# How much does heat add to a tunnel current?

A tunnel junction is modelled as a flat, abrupt 2 nm barrier between identical free-electron metals. The barrier stands 1.8 eV above the Fermi energy in its "on" state and 2.1 eV in its "off" state. Each curve shows how much electrons of a given normal energy (the energy of motion across the barrier) contribute to the small-bias conductance per area. The total conductance is the area under the curve.

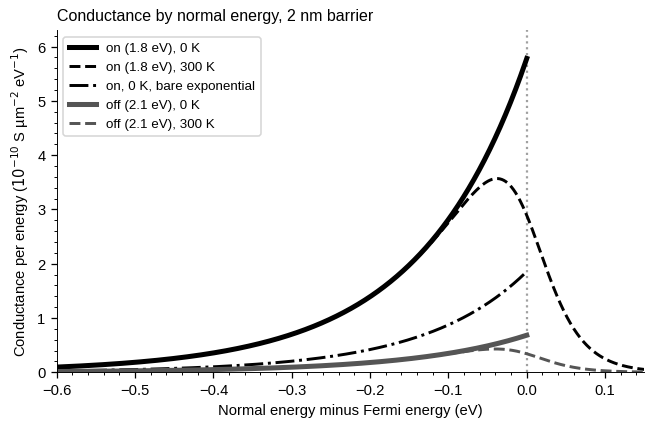

## Question

The on junction is warmed from 0 K to 300 K with its barrier unchanged. What happens to its total conductance?

**A.** It falls by about half.  
**B.** It falls by about 40%.  
**C.** It rises by about 6%.  
**D.** It rises by about 16%.

## Answer: C

Follow the solid black curve left from the dotted line until it has dropped to $1/e$ of its end value. This takes $w \approx 0.14$ eV, several times the thermal energy $kT = 0.026$ eV. For a nearly exponential curve, the leading thermal correction is

$$\frac{\Delta G}{G} \approx \frac{\pi^2}{6}\left(\frac{kT}{w}\right)^2 \approx 1.64 \times (0.186)^2 \approx 0.06,$$

where $G$ is the conductance at 0 K.

- **A fails** because it compares the two black curves only at the dotted line. The halving there is the Fermi occupation at one energy, not a change of area.
- **B fails** because it compares the maxima. The dashed peak is lower, but the curve also extends to energies that were empty at 0 K.
- **D fails** because it counts only the dashed tail to the right of the line. The wedge lost between the solid and dashed curves on the left cancels more than half of that gain.

## The scale of the other effects

Now compare the black solid and dash-dot curves where they end. Their ratio is the prefactor that the bare exponential leaves out, and it outweighs the thermal correction by far: the conductance changes by a factor, not by a few per cent. The step from solid black to solid grey, caused by only 0.3 eV of extra barrier, is larger still.

In the on/off ratio both corrections shrink, but the prefactor still outweighs heat. The off state has a similar prefactor, so most of it cancels and the ratio at the Fermi energy changes by only about 7%. The thermal gains mostly cancel too, leaving less than 1%.

Heat does not stay a small correction in every junction. Doubling the thickness roughly halves $w$, which raises the leading thermal term about fourfold, to more than 20% at 300 K. The large prefactor, for its part, belongs to abrupt edges; a smoothly rising barrier can bring it close to one.